# Renner–Teller levels of a linear $^2\Pi$ cation from one function and two states

Dear colleague,

The bending levels in a photoelectron band of a linear $^2\Pi$ cation can be obtained from very small models. One basis function gives the $K=0$ levels without spin-orbit coupling. Two states give the spin-orbit splitting of these levels, and another two states give the unique levels. I set up all three below, put numbers in, and compare them with a diagonalisation in a larger basis. The first model carries the argument to strong coupling, where the lower potential is bent.

## Hamiltonian and conventions

Let $\omega$ be the bending quantum, written as an energy, and let $q,\varphi$ be the dimensionless amplitude and the azimuth of the bend. The mean bending potential is $\omega q^2/2$. The electronic states $|+\rangle$ and $|-\rangle$ have axial angular momentum $\Lambda=\pm1$, and $\sigma=\pm1$ is twice the spin projection on the axis. I take

$$H=\frac{\omega}{2}\left(-\nabla^2+q^2\right)+\frac{\varepsilon\omega}{2}q^2\left(e^{2i\varphi}|-\rangle\langle+|+e^{-2i\varphi}|+\rangle\langle-|\right)+\frac{\sigma A}{2}\left(|+\rangle\langle+|-|-\rangle\langle-|\right).$$

Stretching modes and end-over-end rotation are left out. Energies count from the linear geometry with $A=0$. At fixed $q$ and $A=0$, the potentials are

$$V_\pm=\frac{\omega}{2}(1\pm\varepsilon)q^2,$$

so the force constants are $k(1\pm\varepsilon)$. I assume $0<\varepsilon<1$ until the last section, and $0<A<2\omega$ wherever $A$ is present.

With $l$ the vibrational angular momentum, the coupling changes $\Lambda$ by $\mp2$ and $l$ by $\pm2$. Hence $K=l+\Lambda$ is conserved, and each $K$ can be treated by itself. The bending quantum number $v$ of the uncoupled oscillator gives the energy $\omega(v+1)$, with $|l|=v,v-2,\dots$

For the numbers I use a model cation with assumed parameters $\omega=60$ meV, $\varepsilon=0.2$ and, where spin-orbit coupling is included, $A=20$ meV.

## One function: $K=0$ without spin-orbit coupling

For $K=0$ the state $|+\rangle$ carries $l=-1$ and $|-\rangle$ carries $l=+1$. Both have the same centrifugal term, so the combinations

$$f(q)\left(e^{-i\varphi}|+\rangle\pm e^{i\varphi}|-\rangle\right)$$

do not mix when $A=0$. Their radial Hamiltonians are

$$H_\pm=\frac{\omega}{2}\left[-\frac{d^2}{dq^2}-\frac1q\frac{d}{dq}+\frac1{q^2}+(1\pm\varepsilon)q^2\right].$$

Try the single function $f=q\,e^{-bq^2/2}$. The derivative terms and the centrifugal term together give $(4b-b^2q^2)f$. The choice $b=\sqrt{1\pm\varepsilon}$ therefore removes every term in $q^2$ and leaves

$$E_\pm=2\omega\sqrt{1\pm\varepsilon}.$$

This is the $v=1$ case of the general statement. For the other levels, put $q=(1\pm\varepsilon)^{-1/4}s$. Then $H_\pm$ becomes $\sqrt{1\pm\varepsilon}$ times the ordinary oscillator with $|l|=1$, and

$$E_\pm(v)=\omega\sqrt{1\pm\varepsilon}\,(v+1),\qquad v=1,3,5,\dots$$

The even values of $v$ are missing because $K=0$ needs $l=\pm1$. In the model cation the two $v=1$ levels lie at 107.3 and 131.5 meV.

## Two states: $K=0$ with spin-orbit coupling

Spin-orbit coupling mixes the two combinations. Keep the two uncoupled states with $v=1$, whose common radial function is $q\,e^{-q^2/2}$. In this function $\langle q^2\rangle=2$, so the matrix for either $\sigma$ is

$$\begin{pmatrix}2\omega+\sigma A/2&\varepsilon\omega\\ \varepsilon\omega&2\omega-\sigma A/2\end{pmatrix}.$$

Its eigenvalues differ by

$$\Delta=\sqrt{A^2+4\varepsilon^2\omega^2}.$$

For general odd $v$, the virial theorem for the oscillator gives $\langle q^2\rangle=v+1$. The off-diagonal element is then $\varepsilon\omega(v+1)/2$, and

$$\Delta(v)=\sqrt{A^2+\varepsilon^2\omega^2(v+1)^2}.$$

This formula drops the mixing between different $v$. What that costs at $A=0$ follows from the previous section:

$$2\omega\left(\sqrt{1+\varepsilon}-\sqrt{1-\varepsilon}\right)=2\varepsilon\omega\left(1+\frac{\varepsilon^2}{8}+\dots\right).$$

The two-state splitting is thus the leading term in $\varepsilon$.

$\varepsilon$ runs from 0 to 1 in the plot of the two $K=0$ levels with $v=1$, at fixed $\omega=60$ meV and $A=0$, with the exact energies $2\omega\sqrt{1\pm\varepsilon}$ beside the two-state values $2\omega\pm\varepsilon\omega$. Both exact levels bend below the two-state lines as the coupling grows. The gap is larger for the lower level, which falls to zero at $\varepsilon=1$, where two states still give $\omega$.

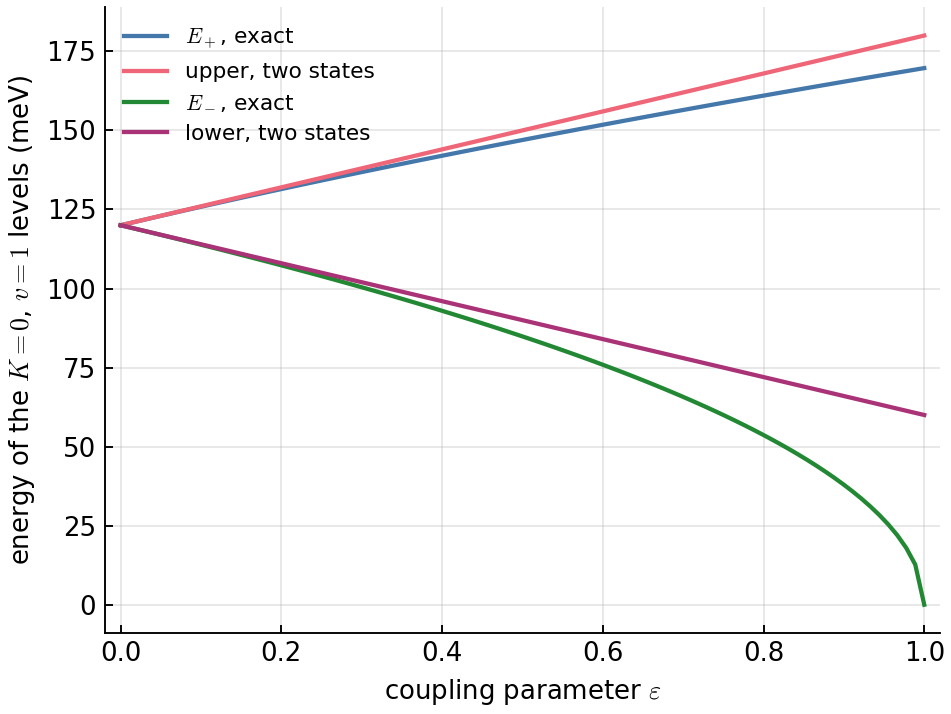

With spin-orbit coupling on, the model cation has $\Delta=31.24$ meV from two states. Diagonalising $H$ with 20 oscillator functions for each $\Lambda$ gives 31.19 meV. The two values agree within 1 percent.

## Two states: the unique levels $K=v+1$

The largest $K$ for a given $v$ is $K=v+1$, with $\Lambda=+1$ and $l=v$. Its uncoupled function is proportional to $q^v e^{iv\varphi}e^{-q^2/2}$. The coupling multiplies this by $q^2e^{2i\varphi}$, which gives

$$q^{v+2}e^{i(v+2)\varphi}e^{-q^2/2}.$$

That is the oscillator function with $v+2$ quanta and $l=v+2$, so the unique level has a single direct partner, in $|-\rangle$. With normalised functions the matrix element of $q^2e^{2i\varphi}$ is $\sqrt{(v+1)(v+2)}=\sqrt{K(K+1)}$. The two-state matrix is

$$\begin{pmatrix}K\omega+\sigma A/2&\tfrac12\varepsilon\omega\sqrt{K(K+1)}\\ \tfrac12\varepsilon\omega\sqrt{K(K+1)}&(K+2)\omega-\sigma A/2\end{pmatrix},$$

and its lower eigenvalue is

$$E_K=(K+1)\omega-\sqrt{\left(\omega-\frac{\sigma A}{2}\right)^2+\frac{\varepsilon^2\omega^2K(K+1)}{4}}.$$

At $A=0$, expansion to second order in $\varepsilon$ gives the general statement

$$E_K\simeq\omega\left[(v+1)-\frac{\varepsilon^2K(K+1)}{8}\right].$$

Because there is one direct partner, a larger basis leaves this $\varepsilon^2$ coefficient unchanged. Further states enter at order $\varepsilon^4$.

The table gives the shift $E_K-K\omega$ in meV at $A=0$. The last column uses 20 functions for each $\Lambda$.

| $K$ | $v$ | second order | two states | larger basis |
|---|---|---|---|---|
| 1 | 0 | -0.600 | -0.597 | -0.611 |
| 2 | 1 | -1.800 | -1.774 | -1.832 |
| 3 | 2 | -3.600 | -3.498 | -3.646 |

In each row the second-order value lies between the other two and within 3 percent of the larger-basis result. The two-state value lies above the larger-basis one, as the variational principle requires when a basis containing the two states is enlarged.

## What this means for your spectrum

Suppose the neutral molecule is linear with a closed shell, and the ionisation amplitude does not depend on the bend. The vibrational overlap then conserves $l$.

- **Cold neutral, $v=0$ and $l=0$.** The $K=0$ levels contain $l=\pm1$ and have zero overlap with this state. The $K=1$ level with $v=0$ is reached, as a doublet with $\sigma=\pm1$.
- **Neutral with one bending quantum, $l=\pm1$.** The $K=0$ pair is reached. Take equal populations of $l=\pm1$, equal ionisation strengths for $\Lambda=\pm1$, and the same oscillator functions in neutral and cation. For each member of the two-state pair the squared coefficients add to one, so the two peaks have equal intensity.

The cold doublet does not give $A$ itself. Expanding $E_K$ for the two values of $\sigma$ and subtracting gives, to order $\varepsilon^2$,

$$\delta_K=A\left[1-\frac{\varepsilon^2\omega^2K(K+1)}{2(4\omega^2-A^2)}\right].$$

The bracket is smaller than one, so vibronic coupling reduces the doublet splitting. For $K=1$ the model cation has $\delta_1=19.79$ meV from this formula and 19.79 meV from the larger basis, against the assumed $A=20$ meV.

If $\omega$ is known, the two measured splittings give the coupling parameter to leading order:

$$\varepsilon\simeq\frac{\sqrt{\Delta^2-\delta_1^2}}{2\omega}.$$

Fed with the larger-basis splittings of the model cation, this returns $\varepsilon=0.2009$, within 2 percent of the assumed value.

## Strong coupling: a bent lower state

As $\varepsilon\to1$, the lower $K=0$ level $2\omega\sqrt{1-\varepsilon}$ falls to zero. For $\varepsilon>1$ the lower potential has a maximum at the linear geometry, and a harmonic model has no bound level there. A stabilising term must be added.

Here I read the X and A states of H$_2$O$^+$ as the lower and upper members of one such pair. That reading is a premise, and the numbers below belong to the model. Let $A=0$ and add the same sextic term to both potentials:

$$V_\pm=\frac{\omega}{2}\left[(1\pm\varepsilon)q^2+\beta^2q^6\right],\qquad \beta=\frac{\varepsilon-1}{6}.$$

This value of $\beta$ is assumed because it allows a closed solution. The added term is common to both states, so the $K=0$ combinations still do not mix. Insert $f=q\,e^{-\beta q^4/4}$ in the lower one. The derivative and centrifugal terms give $(6\beta q^2-\beta^2q^6)f$, which cancels the potential because $6\beta=\varepsilon-1$. Hence

$$E_-=0.$$

The function has no radial node for $q>0$, so this is the lowest $K=0$ level. It lies at the energy where the two potentials touch. The harmonic level arrives at this energy as $\varepsilon\to1$, and the present family of potentials holds it there for every $\varepsilon>1$.

Setting $dV_-/dq=0$ gives the bent minimum and its depth below the linear geometry:

$$q_0^2=\sqrt{\frac{12}{\varepsilon-1}},\qquad D=\frac{2\omega}{\sqrt3}\sqrt{\varepsilon-1}.$$

Both terms of $V_+$ grow with $q$, so the upper state remains linear. At the bent minimum the two potentials are separated by $\varepsilon\omega q_0^2$.

With $\omega$ as before and an assumed $\varepsilon=2$, the well is 69.3 meV deep and the separation at its minimum is 416 meV. The lowest $K=0$ level of the upper state, from 40 oscillator functions, lies at 211 meV. The harmonic formula $2\omega\sqrt{1+\varepsilon}$ gives 208 meV. The larger-basis value is the higher one, as it must be when a positive term is added to the potential.

For $K=0$ and $A=0$, then, weak and strong coupling share one structure: two separate radial problems with $|l|=1$, one in each potential. The harmonic potentials turn them into the factors $\sqrt{1\pm\varepsilon}$, and the bent potential replaces the lower factor by a level at the top of its barrier.